# Lambert-function speed of a silicon pillar oxidising against viscous stress

## The result and my conventions

A long silicon pillar has core radius $a$ and is covered by oxide out to radius $b$. I want the speed at which the silicon surface recedes when the oxide's own resistance to flow slows the reaction. The claim is

$$v=\frac{W(\beta v_0)}{\beta},\qquad \beta=\frac{2\eta(g-1)V}{a\,k_BT}\left(1-\frac{a^2}{b^2}\right).$$

I fix the symbols as follows.

- $v=-da/dt>0$ is the recession speed of the core, and $v_0$ is its value without stress, at the same temperature and oxidant supply.
- $g>1$ is the volume of oxide formed per unit volume of silicon consumed.
- $\eta$ is the Newtonian shear viscosity of the oxide, uniform and independent of stress.
- $V>0$ is the activation volume of the interface reaction.
- $W$ is the principal Lambert function. For $s>0$, $W(s)$ is the positive number $w$ that satisfies $we^w=s$.
- Stresses are positive in tension and measured relative to the ambient gas pressure. The interface pressure is $P=-\sigma_{rr}(a)$, positive in compression.

The reaction consumes $n$ oxidant molecules per unit volume of silicon. Its flux is $kC$, where $C$ is the oxidant concentration at the interface, so $v=kC/n$. I take the reaction-limited case: $C$ is fixed by the ambient. Then $v_0=k_0C/n$, and $v/v_0=k/k_0$.

## Route 1: local force balance, then inversion

### Velocity of the oxide

In a time $dt$ the interface sweeps a silicon volume $v\,dt$ per unit area, which becomes an oxide volume $g\,v\,dt$. The oxide therefore leaves the interface with relative speed $gv$. The interface itself moves inward with speed $v$, and the silicon is at rest. In the laboratory frame the oxide at $r=a$ moves outward with

$$u(a)=gv-v=(g-1)v.$$

I take the flow to be axisymmetric, incompressible and without axial motion. Then $\frac{1}{r}\frac{d(ru)}{dr}=0$, so $ru$ is constant across the shell:

$$u(r)=\frac{A}{r},\qquad A=(g-1)va.$$

The strain rates are

$$e_{rr}=\frac{du}{dr}=-\frac{A}{r^2},\qquad e_{\theta\theta}=\frac{u}{r}=\frac{A}{r^2},\qquad e_{zz}=0.$$

A ring of oxide is stretched around the pillar and thinned in the radial direction as it is pushed outward.

### Stress in the oxide

With $p$ the pressure of the incompressible fluid, the Newtonian law gives

$$\sigma_{rr}=-p-\frac{2\eta A}{r^2},\qquad \sigma_{\theta\theta}=-p+\frac{2\eta A}{r^2},\qquad \sigma_{zz}=-p.$$

I drop inertia and body forces. The radial balance is then

$$\frac{d\sigma_{rr}}{dr}+\frac{\sigma_{rr}-\sigma_{\theta\theta}}{r}=0.$$

The first term is $-dp/dr+4\eta A/r^3$ and the second is $-4\eta A/r^3$. Their sum is $-dp/dr$, so $p$ does not depend on $r$.

The outer surface carries no traction relative to the gas, and I leave out surface tension. From $\sigma_{rr}(b)=0$ I get $p=-2\eta A/b^2$, and hence

$$\sigma_{rr}(r)=-2\eta A\left(\frac{1}{r^2}-\frac{1}{b^2}\right).$$

At the interface this gives

$$P=2\eta A\left(\frac{1}{a^2}-\frac{1}{b^2}\right)=2\eta(g-1)\frac{v}{a}\left(1-\frac{a^2}{b^2}\right).$$

The sign of $p$ shows why I must state which pressure enters the reaction. The mean stress $(\sigma_{rr}+\sigma_{\theta\theta}+\sigma_{zz})/3=-p=2\eta A/b^2$ is tensile, while the normal stress on the interface is compressive. The rate law below uses the interface value $P$, not the mean pressure $p$.

### Speed of the reaction

The stress-dependent rate coefficient is

$$k=k_0\exp\left(-\frac{PV}{k_BT}\right).$$

Since $P$ is proportional to $v$, the ratio $\beta=PV/(vk_BT)$ does not contain $v$. It is the $\beta$ written at the start. The speed obeys

$$v=v_0e^{-\beta v}.$$

I multiply by $\beta e^{\beta v}$:

$$(\beta v)\,e^{\beta v}=\beta v_0.$$

The left side has the form $we^w$ with $w=\beta v$. For $w>0$ its derivative $(1+w)e^w$ is positive, and it rises from zero without bound. There is therefore one positive solution, $w=W(\beta v_0)$, and

$$v=\frac{W(\beta v_0)}{\beta}.$$

This completes the first route.

## Route 2: power balance, then a gradual rise of viscosity

Here I find the pressure from energy, without solving for the stress field. I then find the speed from a differential equation that starts at the stress-free state.

### Pressure from dissipated power

Volume conservation alone gives the flow. The oxide flux through any circle around the core, per unit length of pillar, is $2\pi ru=2\pi a(g-1)v$. Thus $u=A/r$ with $A=(g-1)va$.

The interface pushes on the oxide with pressure $P$ while the oxide there moves outward at $(g-1)v$. The power supplied per unit length is

$$\dot E_{\rm in}=2\pi a\,P\,(g-1)v=2\pi AP.$$

The outer surface contributes nothing, because its traction is zero relative to the ambient. In inertia-free flow the supplied power equals the volume integral of stress times strain rate. The fluid pressure drops out of that product because the strain rates sum to zero. What remains is $2\eta(e_{rr}^2+e_{\theta\theta}^2)=4\eta A^2/r^4$, and

$$\dot E_{\rm visc}=\int_a^b\frac{4\eta A^2}{r^4}\,2\pi r\,dr
=4\pi\eta A^2\left(\frac{1}{a^2}-\frac{1}{b^2}\right).$$

Setting $\dot E_{\rm in}=\dot E_{\rm visc}$ and dividing by $2\pi A$ gives

$$P=2\eta A\left(\frac{1}{a^2}-\frac{1}{b^2}\right)=\frac{k_BT}{V}\,\beta v.$$

The second form uses the definition of $\beta$ and will carry the kinetics.

### Turning the viscosity up

I now consider a family of pillars with the same radii, temperature and oxidant concentration, but with viscosity $\lambda\eta$, where $0\le\lambda\le1$. Let $v(\lambda)$ be the speed of each member. The pressure is $P(\lambda)=(k_BT/V)\lambda\beta v(\lambda)$, and $v(0)=v_0$.

The kinetic input is the definition of the activation volume as a slope,

$$\left(\frac{\partial\ln k}{\partial P}\right)_T=-\frac{V}{k_BT},$$

with $V$ independent of pressure. Since $v$ is proportional to $k$, moving along the family gives

$$\frac{1}{v}\frac{dv}{d\lambda}=-\frac{V}{k_BT}\frac{dP}{d\lambda}
=-\beta\left(v+\lambda\frac{dv}{d\lambda}\right).$$

I collect the derivative terms:

$$\frac{dv}{d\lambda}=-\frac{\beta v^2}{1+\lambda\beta v},\qquad v(0)=v_0.$$

The solution stays positive. To see this I write the equation for the reciprocal speed,

$$\frac{d}{d\lambda}\left(\frac1v\right)=\frac{\beta}{1+\lambda\beta v}\le\beta,$$

which gives $1/v\le1/v_0+\lambda\beta$. The speed also decreases with $\lambda$. It therefore stays between $v_0/(1+\beta v_0)$ and $v_0$, where the right side of the differential equation is smooth, so one solution runs from $\lambda=0$ to $\lambda=1$.

To integrate it I use $w(\lambda)=\lambda\beta v(\lambda)$. Then

$$\frac{dw}{d\lambda}=\beta v-\frac{\lambda\beta^2v^2}{1+\lambda\beta v}
=\frac{\beta v}{1+w}=\frac{w}{\lambda(1+w)}.$$

The variables separate:

$$\left(1+\frac1w\right)dw=\frac{d\lambda}{\lambda}.$$

I integrate from a small $\varepsilon$ to $1$:

$$w(1)-w(\varepsilon)+\ln\frac{w(1)}{w(\varepsilon)}=-\ln\varepsilon.$$

As $\varepsilon\to0$, $w(\varepsilon)\to0$ and $w(\varepsilon)/\varepsilon\to\beta v_0$. The logarithms of $\varepsilon$ cancel, leaving

$$w(1)+\ln w(1)=\ln(\beta v_0).$$

Exponentiation gives $w(1)e^{w(1)}=\beta v_0$. Because $w(1)=\beta v(1)$ is positive, it is the principal value $W(\beta v_0)$. The full-viscosity speed is again $v=W(\beta v_0)/\beta$.

## What each route assumes

Both routes share these premises:

1. The pillar is a circular cylinder, and I consider a section where the axial velocity is zero.
2. The core is rigid. The oxide is incompressible, and its inertia is omitted.
3. The oxide is Newtonian, with a viscosity that does not depend on stress.
4. The outer surface has zero traction relative to the ambient, with surface tension omitted.
5. The oxidant concentration at the interface is fixed, and stress changes the speed through $k$ alone.
6. The pressure in the reaction is the normal pressure at the interface.

Route 1 also assumes the following:

- Radial force balance holds at every point of the shell. I use it to find $p$ and the complete stress field.
- The rate coefficient has the stated exponential dependence on $P$.

Route 2 replaces these with the following:

- Supplied and dissipated power are equal. This is the force balance multiplied by the velocity and integrated over the shell, so I need no pointwise stress solution.
- The logarithmic slope of $k$ with pressure is constant from zero pressure up to $P$.
- The speed tends to $v_0$ as the viscosity tends to zero.

The kinetic premises are equivalent: integrating the constant slope from $P=0$ gives the exponential, and differentiating the exponential gives the slope. The mechanical calculations differ in what they determine. Route 1 delivers every stress component, while Route 2 delivers the one pressure that enters the reaction.

The uniform viscosity can be relaxed in both. If $\eta$ is a prescribed function of $r$, the stress difference is $\sigma_{\theta\theta}-\sigma_{rr}=4\eta(r)A/r^2$. Integrating the radial balance gives

$$P=4(g-1)va\int_a^b\frac{\eta(r)}{r^3}\,dr.$$

The power integral gives the same expression. The pressure remains proportional to $v$, so the Lambert form survives with a new $\beta$. If $\eta$ depends on stress, that proportionality is no longer supplied by the premises, and the inversion above does not follow.

## What controls the retardation

The result depends on one dimensionless group, $s=\beta v_0$. From $W(s)e^{W(s)}=s$ I can write

$$\frac{v}{v_0}=\frac{W(s)}{s}=e^{-W(s)},\qquad P=\frac{k_BT}{V}W(s).$$

The group $s$ has a direct meaning. It is the activation work $PV/k_BT$ that I would calculate by inserting the stress-free speed into the pressure formula. The actual activation work is $W(s)$. It is smaller than $s$ because the pressure slows the flow that creates it.

For small $s$, expansion of $v/v_0=\exp(-s\,v/v_0)$ gives $v/v_0=1-s+O(s^2)$. For $s>e$, $W(s)>1$, and the identity $W=\ln s-\ln W$ gives $W(s)<\ln s$. In that range the pressure stays below $(k_BT/V)\ln s$.

The geometry enters through $(1-a^2/b^2)/a$. If $a$ grows at fixed oxide thickness $b-a$, this factor tends to zero and $v\to v_0$, which is the planar limit. If $b$ grows at fixed $a$, the factor tends to $1/a$, so a thick shell has a finite retardation.

Differentiating $\ln v+\beta v=\ln v_0$ gives the local exponents

$$\frac{\partial\ln v}{\partial\ln\eta}=-\frac{W(s)}{1+W(s)},\qquad
\frac{\partial\ln v}{\partial\ln v_0}=\frac{1}{1+W(s)}.$$

In the first derivative $v_0$ is fixed, and in the second $\eta$ is fixed. The feedback weakens the response to a faster stress-free reaction, since part of the gain is lost to the higher pressure.

## Numbers for one pillar

I take a model silicon pillar with core radius 300 nm and outer radius 350 nm in dry oxygen at 1050 °C, which is 1323.15 K. The material parameters are assumed:

| Assumed quantity | Value |
|---|---:|
| Volume ratio $g$ | 2.2 |
| Viscosity $\eta$ | 2 × 10¹³ Pa s |
| Activation volume $V$ | 20 Å³ |
| Stress-free speed $v_0$ | 0.02 nm/s |

The following results therefore belong to the model. I first insert the stress-free speed into the pressure formula and obtain 0.849 GPa. This corresponds to $s=$ 0.929. The self-consistent solution is

| Result | Value |
|---|---:|
| $W(s)$ | 0.541 |
| $v/v_0$ | 0.582 |
| Recession speed $v$ | 0.0116 nm/s |
| Interface pressure $P$ | 0.494 GPa |
| Mean tensile stress in the oxide | 1.37 GPa |

Using the stress-free speed in the exponent would give $v/v_0=e^{-s}=$ 0.395. That estimate is too low because it charges the reaction with a pressure created at a speed it does not reach. The lower bound from Route 2 is $1/(1+s)=$ 0.518, and the solution lies above it.

The three curves start together at $s=0$ and then separate, with the self-consistent ratio $W(s)/s$ highest, the lower bound $1/(1+s)$ below it and the estimate $e^{-s}$ falling fastest. They show $v/v_0$ against $s=\beta v_0$, with no other parameter to hold fixed, and the vertical line marks the model pillar at $s=$ 0.929.

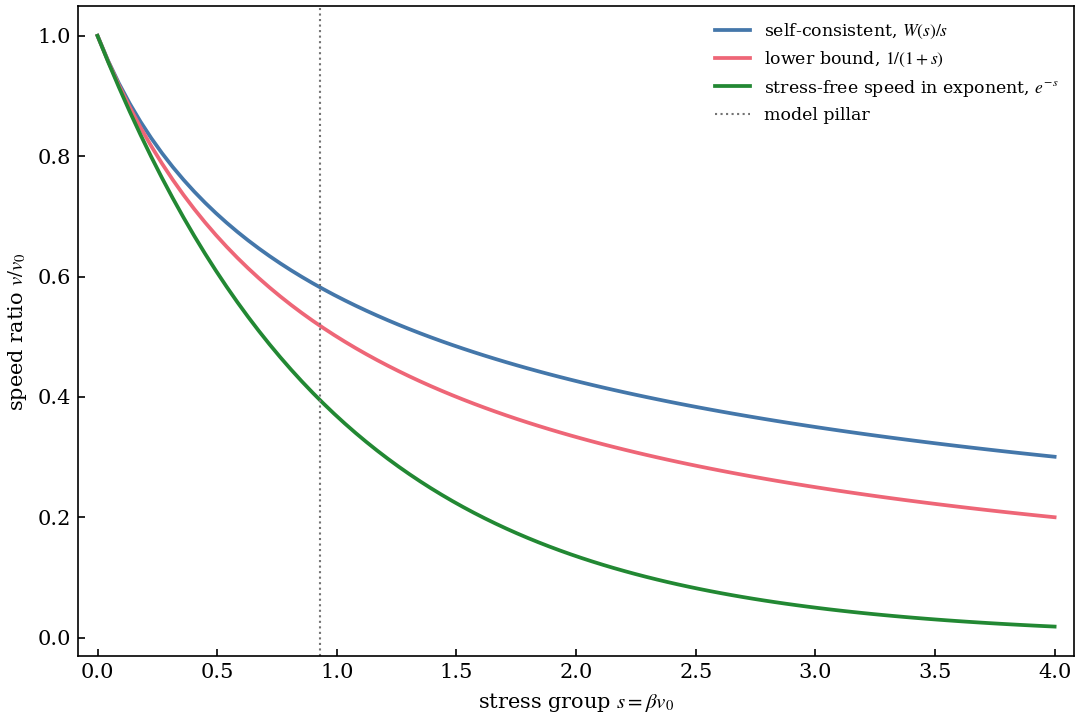

The local exponent for viscosity is −0.351, and the one for the stress-free speed is 0.649. These are slopes at this operating point.

### Reading the formula backwards

If $v$ and $v_0$ are known, with $0<v<v_0$, I don't need the Lambert function. The equation $v=v_0e^{-\beta v}$ gives $\beta=\ln(v_0/v)/v$, and therefore

$$\eta=\frac{a\,k_BT\,\ln(v_0/v)}{2(g-1)Vv\,(1-a^2/b^2)}.$$

For a made-up speed reading of 0.01 nm/s, with the other parameters unchanged, the inferred model viscosity is 2.98 × 10¹³ Pa s. Putting it back into the Lambert formula returns the reading.

## How the pillar slows itself

The formula for $v$ applies at each instant, with the current radii. The outer surface moves with the oxide, so

$$\frac{da}{dt}=-v,\qquad \frac{db}{dt}=(g-1)v\frac ab.$$

These equations conserve $b^2+(g-1)a^2$. The geometric factor in $\beta$ is $f=1/a-a/b^2$, and its time derivative is

$$\frac{df}{dt}=v\left[\frac1{a^2}+\frac1{b^2}+\frac{2(g-1)a^2}{b^4}\right]>0.$$

At fixed temperature, viscosity and $v_0$, $\beta$ therefore rises as oxidation proceeds. The exponent of $v$ with respect to $\beta$ is $-W/(1+W)<0$, so the core recedes more and more slowly.

To find the time for a finite recession, let $a_i$ and $b_i$ be the initial radii and write $x=a/a_i$. Conservation gives

$$\frac{b^2}{a_i^2}=\frac{b_i^2}{a_i^2}+(g-1)(1-x^2).$$

With this $b$ inserted in $s(x)=\beta v_0$, the time to reach $x=x_f$ is

$$t=\frac{a_i}{v_0}\int_{x_f}^1e^{W(s(x))}\,dx.$$

For a further core recession of 30 nm, the model gives $t=$ 3030 s. The outer radius has then grown to 378 nm, and the speed has fallen to 0.00871 nm/s.

The monotonic slowing provides a check. Dividing the recession by the initial speed gives 2580 s, a lower bound on the time. Dividing it by the final speed gives 3440 s, an upper bound. The integral lies between them.